\section*{Appendix: Limits and scaling of the stress from lost grain-boundary volume}

\subsection*{Model and stress law}

Consider a wide film of cube-shaped grains with faces parallel and normal to its plane. The grain size $d$ is the side of a cube of perfect crystal holding as many atoms as one grain. Each boundary adds an assumed constant length $\delta_v$ along its normal, so $\delta_v$ is the excess volume per unit boundary area. Each of the six faces is shared by two grains, which gives a boundary area $3/d$ per crystal volume. The stress-free length per unit crystal length is $\lambda(d)=1+\delta_v/d$ along all three axes, so coarsening densifies the material isotropically.

The premises are as follows. The temperature and the number of atoms are fixed, and $\delta_v\ll d_0$. The film is stress-free at $d=d_0$, its lateral dimensions are clamped, and its surface is free. The stress, positive in tension, is $Me$, where $e$ is the in-plane strain relative to the current stress-free length and the biaxial modulus $M$ is independent of $d$. Growth to $d_1>d_0$ gives
\begin{equation}
e=\frac{\lambda(d_0)}{\lambda(d_1)}-1=\frac{\delta_v\,(1/d_0-1/d_1)}{1+\delta_v/d_1}.
\label{eq:strain}
\end{equation}
To first order in $\delta_v$ the stress rise is
\begin{equation}
\Delta\sigma=M\delta_v\left(\frac{1}{d_0}-\frac{1}{d_1}\right).
\label{eq:law}
\end{equation}
The factor 3 of the boundary area cancels because each axis takes one third of the volume change.

\subsection*{Dimensionless groups}

To test the clamping and the elastic premise we add five assumed parameters: the film thickness $h$, the substrate thickness $H$ and biaxial modulus $M_s$, the boundary energy per area $\gamma$, and the initial yield stress $\sigma_{y0}$. With $\Delta\sigma$, $M$, $\delta_v$, $d_0$ and $d_1$ there are ten quantities built from two dimensions, stress and length. Buckingham's theorem then gives eight groups: $\Delta\sigma/M$, $h/d_0$ and
\begin{equation}
\begin{gathered}
r=\frac{d_1}{d_0},\qquad \epsilon=\frac{\delta_v}{d_0},\qquad n=\frac{h}{H},\qquad m=\frac{M}{M_s},\\
\Lambda=\frac{2M\delta_v^2}{3\gamma d_0},\qquad Y=\frac{\sigma_\infty}{\sigma_{y0}},
\end{gathered}
\end{equation}
where $\sigma_\infty=M\epsilon$. Boundaries parallel to the film change its thickness without entering Eq.~\eqref{eq:strain}, so $h/d_0$ drops out of the clamped stress. Below, each effect is added separately to Eq.~\eqref{eq:law}.

\subsection*{Growth ratio and excess volume}

In scaled form Eq.~\eqref{eq:law} reads
\begin{equation}
\frac{\Delta\sigma}{\sigma_\infty}=1-\frac1r .
\end{equation}
For $r-1\ll1$ this is $(r-1)-(r-1)^2+\dots$; for $r\gg1$ it approaches 1 with a deficit $1/r$. The two leading forms meet at $r=2$, so the first doubling of the grain size produces half the limiting stress $\sigma_\infty$. The sensitivities
\begin{equation}
\frac{\partial\ln\Delta\sigma}{\partial\ln d_0}=-\frac{r}{r-1},\qquad
\frac{\partial\ln\Delta\sigma}{\partial\ln d_1}=\frac{1}{r-1}
\label{eq:sens}
\end{equation}
tend to $-1$ and $0$ at large $r$, where the initial size controls the stress.

Equation~\eqref{eq:strain} is $e=\epsilon(r-1)/(r+\epsilon)$, with the limits
\begin{equation}
e\simeq
\begin{cases}
\epsilon\,(1-1/r)(1-\epsilon/r), & \epsilon\ll r,\\
(r-1)(1-r/\epsilon), & \epsilon\gg r.
\end{cases}
\end{equation}
The crossover $\epsilon=r$ means $\delta_v=d_1$, which the premise $\delta_v\ll d_0$ excludes. The first branch therefore applies, and the relative geometric correction to Eq.~\eqref{eq:law} is $-\delta_v/d_1$.

\subsection*{Elastic constants}

An equibiaxial stress $\sigma$ consists of a mean stress $2\sigma/3$ and a deviator with in-plane components $\sigma/3$. With bulk modulus $B$ and shear modulus $G$, the in-plane strains of the two parts add to give
\begin{equation}
\frac1M=\frac{2}{9B}+\frac{1}{6G}.
\label{eq:modulus}
\end{equation}
For a cubic crystal $B=(C_{11}+2C_{12})/3$. If the film normal is $[100]$, the deviator is diagonal in the crystal axes and $G=(C_{11}-C_{12})/2$. If it is $[111]$, the deviator is purely off-diagonal and $G=C_{44}$. In both cases the strain is unchanged by rotation about the normal, so Eq.~\eqref{eq:modulus} holds for the corresponding fibre texture. The limits are $M\simeq6G[1-4G/(3B)]$ for $G\ll B$ and $M\simeq(9B/2)[1-3B/(4G)]$ for $G\gg B$, with a crossover at $G/B=3/4$.

\subsection*{Substrate compliance}

Let film and substrate be bonded linear plates, free to stretch and to bend with small deflection to a curvature of magnitude $\kappa$. The film carries a tensile force $P=\bar\sigma h$ per unit width, where $\bar\sigma$ is its mean stress, and the substrate carries $-P$. Moment balance and continuity of strain at the interface require
\begin{equation}
P\,\frac{h+H}{2}=\kappa\,\frac{Mh^3+M_sH^3}{12},\qquad
e=\frac{P}{Mh}+\frac{P}{M_sH}+\kappa\,\frac{h+H}{2}.
\end{equation}
Eliminating $\kappa$ gives the fraction of the clamped stress that remains,
\begin{equation}
\Phi=\frac{\bar\sigma}{Me}=\left[1+mn+\frac{3mn(1+n)^2}{1+mn^3}\right]^{-1}.
\label{eq:phi}
\end{equation}
At fixed $m$, $\Phi\simeq1-4mn$ as $n\to0$; one quarter of this correction comes from stretching and three quarters from bending. As $n\to\infty$, $\Phi\simeq(mn)^{-1}[1-4/(mn)]$, so the film tends to shrink freely. We define the crossover by $\Phi=1/2$; for $m\gg1$ it lies at $n\simeq1/(4m)$.

\subsection*{Elastic energy against boundary energy}

The two in-plane stress components store an energy $Me^2$ per volume. With $x=d_0/d$, constant $\gamma$ and the strain taken to first order in $\epsilon$, the free energy per volume of the equiaxed film is
\begin{equation}
f=\frac{3\gamma}{d}+M\delta_v^2\left(\frac1{d_0}-\frac1d\right)^2
=\frac{3\gamma}{d_0}\left[x+\frac{\Lambda}{2}(1-x)^2\right].
\end{equation}
Growth is taken to proceed while it lowers $f$, that is, while $\Lambda(1-x)<1$. For $\Lambda\le1$ this holds at every finite size, and the fraction of the released boundary energy that is stored elastically is $\Lambda(1-1/r)/2$. For $\Lambda>1$ growth stops at
\begin{equation}
r_*=\frac{\Lambda}{\Lambda-1},\qquad
\sigma_*=\frac{\sigma_\infty}{\Lambda}=\frac{3\gamma}{2\delta_v}.
\end{equation}
The arrest stress is independent of $M$ and $d_0$, and $r_*\simeq1+1/\Lambda$ for $\Lambda\gg1$. The crossover $\Lambda=1$ corresponds to an initial size $d_c=2M\delta_v^2/(3\gamma)$. Arrest is compatible with $\epsilon\ll1$ provided $\delta_v\ll d_c$.

\subsection*{End of the elastic range}

Assume a yield stress of Hall--Petch form, $\sigma_y=\sigma_{y0}(d_0/d)^{1/2}$, and the von Mises criterion. The equivalent stress of the equibiaxial state equals $\Delta\sigma$. The ratio $\Delta\sigma/\sigma_y=Y(r^{1/2}-r^{-1/2})$ increases with $r$ and reaches 1 at
\begin{equation}
r_y=\left(\frac{1+\sqrt{1+4Y^2}}{2Y}\right)^2\simeq
\begin{cases}
Y^{-2}+2, & Y\ll1,\\
1+Y^{-1}, & Y\gg1.
\end{cases}
\label{eq:yield}
\end{equation}
The stress at this point, $\sigma_{y0}r_y^{-1/2}$, is $\sigma_\infty(1-Y^2)$ for small $Y$ and $\sigma_{y0}[1-1/(2Y)]$ for large $Y$, each to its leading correction. The crossover $Y=1$ thus separates films that nearly saturate before yielding from films that yield early. Equation~\eqref{eq:law} requires $r<r_y$, or equivalently $Y<\sqrt r/(r-1)$.

\subsection*{Plated silver}

Let silver coarsen from $d_0=40$~nm to $d_1=500$~nm. The compiled room-temperature constants listed by Blaschke are $C_{11}=123.99$~GPa, $C_{12}=93.67$~GPa and $C_{44}=46.12$~GPa. Equation~\eqref{eq:modulus} gives $M=174$~GPa for a (111) texture and $M=76.1$~GPa for a (100) texture.

We assume a (111) texture and the model values $\delta_v=0.03$~nm, $\gamma=0.5$~J/m$^2$, $\sigma_{y0}=500$~MPa, $h=5000$~nm, $H=0.5$~mm and $M_s=200$~GPa, so that $m=0.869$. The following results belong to this model.

\begin{center}
\begin{tabular}{llll}
\hline
Group & Value & Crossover & Regime\\
\hline
$r$ & $12.5$ & $2$ & approaching saturation\\
$\epsilon$ & $7.50 \times 10^{-4}$ & $r$ & linear in $\delta_v$\\
$G/B$ & $0.444$ & $3/4$ & shear term larger in $1/M$\\
$n$ & $0.0100$ & $0.214$ & nearly clamped\\
$\Lambda$ & $0.00521$ & $1$ & no elastic arrest\\
$Y$ & $0.261$ & $1$ & late yield\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:law} gives a strain of $0.0690$\% and a tensile rise $\Delta\sigma=120$~MPa; a (100) texture would give $52.5$~MPa. The rise is $92$\% of $\sigma_\infty=130$~MPa, and half of $\sigma_\infty$ is reached at $80$~nm. The sensitivities in Eq.~\eqref{eq:sens} are $-1.09$ for $d_0$ and $0.087$ for $d_1$.

The geometric correction lowers the stress by the fraction $6.0 \times 10^{-5}$. The substrate has a larger effect: Eq.~\eqref{eq:phi} gives $\Phi=0.9659$, against $0.9652$ from its thin-film expansion, and hence $\bar\sigma=116$~MPa. Elastic storage takes $0.24$\% of the released boundary energy, and $d_c=0.21$~nm is less than one hundredth of $d_0$.

Equation~\eqref{eq:yield} places yield at $d=666$~nm, beyond $d_1$, so the model film is elastic throughout the coarsening. With the other parameters fixed, it stays elastic up to $d_1$ for $\delta_v<0.0354$~nm, at which value $\Delta\sigma$ reaches the final yield stress of $141$~MPa.

How far can the grains grow before the film yields? The plot shows the elastic rise $\Delta\sigma$ of Eq.~\eqref{eq:law} and the falling yield stress $\sigma_y$ against the growth ratio, for $d_0=40$~nm and $\sigma_{y0}=500$~MPa; each rising curve applies only until it meets $\sigma_y$. With $\delta_v=0.03$~nm the (111) film is nearly saturated when it yields at $r_y=16.7$ and the softer (100) film yields much later, while the limiting value $\delta_v=0.0354$~nm moves the (111) crossing to $r=12.5$, where $d=d_1$.

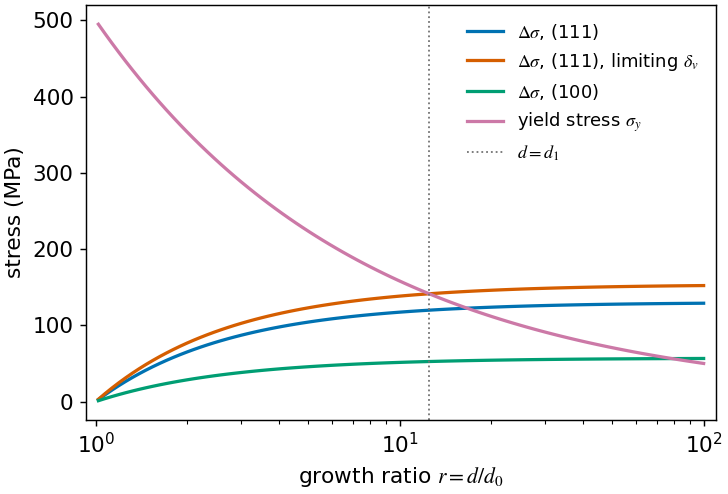

